# Double injection at constant lifetime: the two drift laws

## Statement

A uniform slab fills $0<x<L$. The contact at $x=0$ (anode) injects holes, the contact at $x=L$ (cathode) injects electrons. The field $E$ and the current density $J$ point along $+x$, $q>0$ is the elementary charge, $\varepsilon$ the static permittivity, and $V=\int_0^L E\,dx>0$. The thermal densities are $n_0$ and $p_0$, and $N=n_0-p_0\ge 0$. With mobilities $\mu_n,\mu_p$ and lifetime $\tau$, write

$$G=\mu_n\mu_p\tau,\qquad \kappa=\frac{qN}{\varepsilon}.$$

**Semiconductor (ohmic relaxation) regime**, $V\ll\kappa L^2$:

$$J_s=\frac98\,qN\,\mu_n\mu_p\tau\,\frac{V^2}{L^3}.$$

**Insulator regime**, $V\gg\kappa L^2$:

$$J_i=\frac{125}{18}\,\varepsilon\,\mu_n\mu_p\tau\,\frac{V^3}{L^5}.$$

The premises are:

1. The state is steady and one-dimensional, and the currents are drift currents with constant mobilities.
2. The impurities keep their equilibrium charge.
3. The injected densities are large compared with $n_0$ and $p_0$, and $n$ and $p$ are nearly equal. Recombination then proceeds at the rate $m/\tau$ with constant $\tau$, where $m$ is the mean density defined in Problem 1.
4. The field vanishes at both injecting contacts and is positive between them.

Problems 1 to 4 prove the laws, Problem 5 bounds the relative difference of $n$ and $p$ by the ratio of the summed transit times to the lifetime, and Problem 6 applies the result to compensated silicon.

## Problem 1. One linear equation for the field

Let $m=(\mu_n n+\mu_p p)/(\mu_n+\mu_p)$ be the mobility-weighted mean density, and let

$$s(x)=\int_0^x\frac{dx'}{E(x')} .$$

Show that the field, as a function of $s$, obeys

$$\varepsilon\frac{d^2E}{ds^2}-qN\frac{dE}{ds}=-\frac{J}{G}.$$

**Solution.** The drift currents are $J_n=q\mu_n nE$ and $J_p=q\mu_p pE$. Their sum is constant in $x$:

$$J=q(\mu_n+\mu_p)\,mE .$$

In the steady state the continuity equations with recombination rate $m/\tau$ read

$$\mu_n\frac{d(nE)}{dx}=\frac m\tau,\qquad \mu_p\frac{d(pE)}{dx}=-\frac m\tau .$$

Divide each by its mobility and subtract the first from the second:

$$\frac{d}{dx}\big[(p-n)E\big]=-\frac{\mu_n+\mu_p}{\mu_n\mu_p}\,\frac m\tau=-\frac{J}{qGE}.$$

The last step inserts $m$ from the total current.

In equilibrium the slab is neutral, so the fixed impurity charge density is $q(n_0-p_0)=qN$. By premise 2 it stays so under injection, and Poisson's equation is

$$\varepsilon\frac{dE}{dx}=q(p-n+N).$$

Hence $q(p-n)E=\varepsilon E\,dE/dx-qNE$. Insert this and multiply by $E$:

$$\varepsilon E\frac{d}{dx}\Big(E\frac{dE}{dx}\Big)-qNE\frac{dE}{dx}=-\frac JG .$$

Since $ds=dx/E$, the operator $E\,d/dx$ is $d/ds$, which gives the stated equation.

The variable $s$ has a direct meaning. A carrier of mobility $\mu$ needs the time $\int dx/(\mu E)=s/\mu$ to drift between the anode and $x$. Let $S=s(L)$. Length and voltage follow from $dx=E\,ds$:

$$L=\int_0^S E\,ds,\qquad V=\int_0^S E^2\,ds .$$

The case $N<0$ needs no separate treatment. Counting $x$ from the other contact reverses the sign of $dE/ds$ and leaves $d^2E/ds^2$ as it is, so $N$ is replaced by $|N|$.

## Problem 2. The semiconductor regime

Let $N>0$ and drop the term $\varepsilon\,d^2E/ds^2$. Show that with $E=0$ at the anode

$$J=\frac98\,qNG\,\frac{V^2}{L^3},\qquad E(x)=\frac{3}{2}\frac{V}{L}\sqrt{\frac xL}.$$

**Solution.** The remaining equation is of first order and takes one boundary condition:

$$E=as,\qquad a=\frac{J}{qNG}.$$

The integrals of Problem 1 are

$$L=\frac{aS^2}{2},\qquad V=\frac{a^2S^3}{3}.$$

The combination $V^2/L^3$ is free of $S$:

$$\frac{V^2}{L^3}=\frac{a^4S^6/9}{a^3S^6/8}=\frac{8a}{9}.$$

So $a=\frac{9}{8}\frac{V^2}{L^3}$, and $J=qNGa$ is the law.

At an inner point $x=as^2/2$, hence $E=as=\sqrt{2ax}$. Inserting $a$ gives the stated profile. The total drift variable is $S=\frac{4}{3}\frac{L^2}{V}$.

The linear field has $d^2E/ds^2=0$ and therefore solves the complete equation of Problem 1 as well. It misses the condition $E=0$ at the cathode, which Problem 4 restores.

## Problem 3. The insulator regime

Drop the term with $N$ instead. Show that with $E=0$ at both contacts

$$J=\frac{125}{18}\,\varepsilon G\,\frac{V^3}{L^5},$$

and that the largest field is $\frac{5}{4}\frac{V}{L}$.

**Solution.** Now $d^2E/ds^2=-J/(\varepsilon G)$. The solution that vanishes at $s=0$ and $s=S$ is a parabola:

$$E=b\,s(S-s),\qquad b=\frac{J}{2\varepsilon G}.$$

Its integrals are

$$L=\frac{bS^3}{6},\qquad V=\frac{b^2S^5}{30}.$$

The combination free of $S$ is

$$\frac{V^3}{L^5}=\frac{b^6S^{15}}{30^3}\cdot\frac{6^5}{b^5S^{15}}=\frac{36}{125}\,b .$$

So $b=\frac{125}{36}\frac{V^3}{L^5}$, and $J=2\varepsilon Gb$ is the law.

The field is largest at $s=S/2$, where it equals $bS^2/4$. Since $V/L=bS^2/5$, this is $\frac{5}{4}\frac{V}{L}$. The total drift variable is $S=\frac{6}{5}\frac{L^2}{V}$.

## Problem 4. The solution that joins the two laws

Keep both terms, with $N>0$ and $E=0$ at both contacts. With $Y=\kappa S$ and $u=Y/(e^Y-1)$ define

$$A(Y)=\frac{Y^2}{2}-Y+uY,$$

$$B(Y)=\frac{Y^3}{3}-\frac{3Y^2}{2}+2Y+uY^2-3uY+u^2Y .$$

Show that voltage and current are linked through the parameter $Y$ by

$$\frac{V}{\kappa L^2}=\frac{B}{A^2},\qquad J=\frac{\varepsilon G\kappa^3L}{A},$$

that the two laws are the limits $V/(\kappa L^2)\to0$ and $V/(\kappa L^2)\to\infty$, and that they predict equal currents at

$$V_\times=\frac{81}{500}\,\kappa L^2 .$$

**Solution.** The equation of Problem 1 is linear with constant coefficients. A particular solution is $as$ with $a=J/(qNG)$, and the homogeneous solutions are $1$ and $e^{\kappa s}$. The two boundary conditions select, with $y=\kappa s$,

$$E=\frac a\kappa f(y),\qquad f(y)=y-u\,(e^y-1).$$

The function $f$ vanishes at $y=0$ and $y=Y$. Its second derivative $-ue^y$ is negative, so $f$ is positive in between, as premise 4 requires.

Integration over $s=y/\kappa$ gives

$$L=\frac{a}{\kappa^2}\int_0^Yf\,dy,\qquad V=\frac{a^2}{\kappa^3}\int_0^Yf^2\,dy .$$

The elementary integrals, simplified with $ue^Y=Y+u$, are $A$ and $B$. Elimination of $a$ yields $V/(\kappa L^2)=B/A^2$. The first relation also gives $a=\kappa^2L/A$, and $J=qNGa=\varepsilon G\kappa a$ is the stated current.

Division by the two laws leaves functions of $Y$:

$$\frac{J}{J_s}=\frac{8A^3}{9B^2},\qquad \frac{J}{J_i}=\frac{18A^5}{125B^3}.$$

*Large $Y$.* Here $u$ vanishes exponentially, so $A\to Y^2/2$ and $B\to Y^3/3$ to leading order. Then $V/(\kappa L^2)\to4/(3Y)\to0$ and $J/J_s\to1$.

*Small $Y$.* Expansion with $u=1-Y/2+\dots$ gives $f\to y(Y-y)/2$, hence $A\to Y^3/12$ and $B\to Y^5/120$. Then $V/(\kappa L^2)\to6/(5Y)\to\infty$ and $J/J_i\to1$.

The function $B/A^2$ is continuous and positive for $Y>0$. A vanishing voltage ratio therefore forces $Y\to\infty$, and a diverging one forces $Y\to0$. The two limits of $Y$ are thus the two limits of voltage.

Setting $J_s=J_i$ gives

$$V_\times=\frac98\cdot\frac{18}{125}\,\frac{qNL^2}{\varepsilon}=\frac{81}{500}\,\kappa L^2 .$$

At this voltage $B/A^2=81/500$ has the root $Y=$ 7.76, and the current of the joined solution is 1.51 times the common value of the two laws.

$V/(\kappa L^2)$ is varied in the plot, which shows the current density of the joined solution and the two laws, all divided by $J_s$; in this form no other parameter remains to be fixed. The joined solution leaves the semiconductor law as the voltage rises and approaches the insulator law beyond $V_\times$. Around the crossing it runs visibly above both.

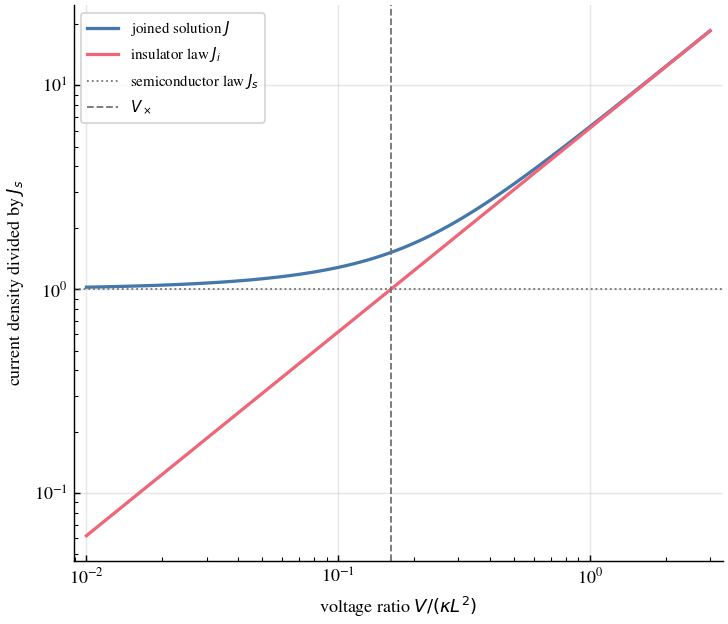

## Problem 5. What near-equality of the densities demands

Let $t_n=S/\mu_n$ and $t_p=S/\mu_p$ be the drift times of an electron and a hole across the whole slab. Show that in the solution of Problem 4, at every inner point,

$$\frac{|p-n|}{m}\le\frac{t_n+t_p}{\tau},\qquad \frac Nm\le\frac{t_n+t_p}{\tau}.$$

**Solution.** Poisson's equation and $m=J/[q(\mu_n+\mu_p)E]$ give

$$\delta\equiv\frac{p-n}{m}=\frac{\mu_n+\mu_p}{J}\Big(\varepsilon\frac{dE}{ds}-qNE\Big).$$

By Problem 1 the bracket has the derivative $-J/G$. With the reduced mobility $\mu_r=\mu_n\mu_p/(\mu_n+\mu_p)$ this means

$$\frac{d\delta}{ds}=-\frac{1}{\mu_r\tau}.$$

So $\delta$ falls linearly in $s$, and its total drop is $S/(\mu_r\tau)=(t_n+t_p)/\tau$. At the contacts $E=0$, and $E$ is positive between them. Hence $dE/ds\ge0$ at the anode and $dE/ds\le0$ at the cathode, so $\delta$ starts at or above zero and ends at or below zero. Its magnitude cannot exceed the total drop, which is the first inequality.

For the second, insert $E=(a/\kappa)f$ into $m$:

$$\frac Nm=\frac{q(\mu_n+\mu_p)NE}{J}=\frac{f}{\kappa\mu_r\tau}.$$

Since $f\le y\le Y=\kappa S$, the right side is at most $S/(\mu_r\tau)$.

The mean $m$ lies between $n$ and $p$, so each of them differs from $m$ by at most $|p-n|$. If $t_n+t_p\ll\tau$, the rates $n/\tau$, $p/\tau$ and $m/\tau$ therefore agree to leading order. For $p_0=0$ the thermal density $n_0=N$ is then small compared with $m$ too, and premise 3 is consistent with the solution.

## Problem 6. Two slices of compensated silicon at 77 K

Two silicon slices of thickness 3 mm are held at 77 K under 20 V. They differ in how closely the acceptors compensate the donors. Find the regime and the current density of each, and check the premises on density and diffusion.

**Data.** The static dielectric constant is 11.7 (compiled value, Ioffe Institute, room temperature), assumed to hold at 77 K. All other parameters are assumed and define a model:

- Mobilities: $\mu_n=$ 2 × 10⁴ cm²/(V s) and $\mu_p=$ 10⁴ cm²/(V s).
- Lifetime: $\tau=$ 10⁻⁵ s.
- Ionised acceptors in both slices: 10¹² cm⁻³.
- Ionised donors: 1.1 × 10¹² cm⁻³ in slice 1 and 1.001 × 10¹² cm⁻³ in slice 2.
- Thermal holes: $p_0=0$.

**Solution.** Neutrality in equilibrium makes $N$ the difference of the ionised donor and acceptor densities. The voltage then fixes $V/(\kappa L^2)$, the first relation of Problem 4 fixes $Y$, and the second gives $J$.

| Quantity | Slice 1 | Slice 2 |
|---|---|---|
| $N$ (cm⁻³) | 1.00 × 10¹¹ | 1.00 × 10⁹ |
| $V_\times$ (V) | 225 | 2.25 |
| $Y$ | 92.3 | 0.836 |
| $J_s$ (A/cm²) | 0.534 | 0.00534 |
| $J_i$ (A/cm²) | 0.0474 | 0.0474 |
| $J$, joined solution (A/cm²) | 0.552 | 0.0478 |
| $(t_n+t_p)/\tau$ | 0.0895 | 0.0811 |

*Regimes.* The applied voltage lies below $V_\times$ in slice 1 and above it in slice 2. Slice 1 follows the semiconductor law: the joined solution gives 1.033 times $J_s$. Slice 2 follows the insulator law: the joined solution gives 1.008 times $J_i$. At equal voltage, thickness, mobilities and lifetime, slice 1 carries 11.6 times the current density of slice 2.

*Densities.* In both slices $(t_n+t_p)/\tau$ is below one tenth. By Problem 5 the relative difference of $n$ and $p$, and the ratio $n_0/m$, are below one tenth as well.

*Diffusion.* For non-degenerate carriers the Einstein relation gives $D=\mu V_T$ with $V_T=k_BT/q$, here 0.00664 V. Diffusion adds $q\mu_nV_T\,dn/dx$ to $J_n$ and $-q\mu_pV_T\,dp/dx$ to $J_p$. The subtraction of Problem 1 then becomes

$$\frac{d}{dx}\big[(p-n)E\big]-V_T\frac{d^2(p+n)}{dx^2}=-\frac{m}{\mu_r\tau}.$$

With $p\approx n\approx m$, the diffusion term relative to the recombination term has the size

$$\rho=2V_T\mu_r\tau\,\frac1m\frac{d^2m}{dx^2}.$$

The drift solution has $m\propto1/E$. In the semiconductor regime $m\propto x^{-1/2}$, so $m''/m=3/(4x^2)$, which is $3/L^2$ at mid-slice. In the insulator regime the field has its maximum $bS^2/4$ at mid-slice, and there

$$\frac{m''}{m}=-\frac{E''}{E}=\frac{2b}{E^3}=\frac{128}{b^2S^6}=\frac{32}{9L^2}.$$

Primes denote derivatives with respect to $x$. The mid-slice values are $\rho=$ 0.0295 for slice 1 and $\rho=$ 0.0350 for slice 2, both below one twentieth. Towards the anode of slice 1 the ratio grows as $1/x^2$ and reaches 1 at

$$x_d=\sqrt{\tfrac32V_T\mu_r\tau},$$

which is 0.258 mm. In the balance of recombination, diffusion is thus a small correction at mid-slice in both slices, but not within a distance of order $x_d$ from the anode of slice 1. The regions near the cathode of slice 1 and near both contacts of slice 2 are not checked here.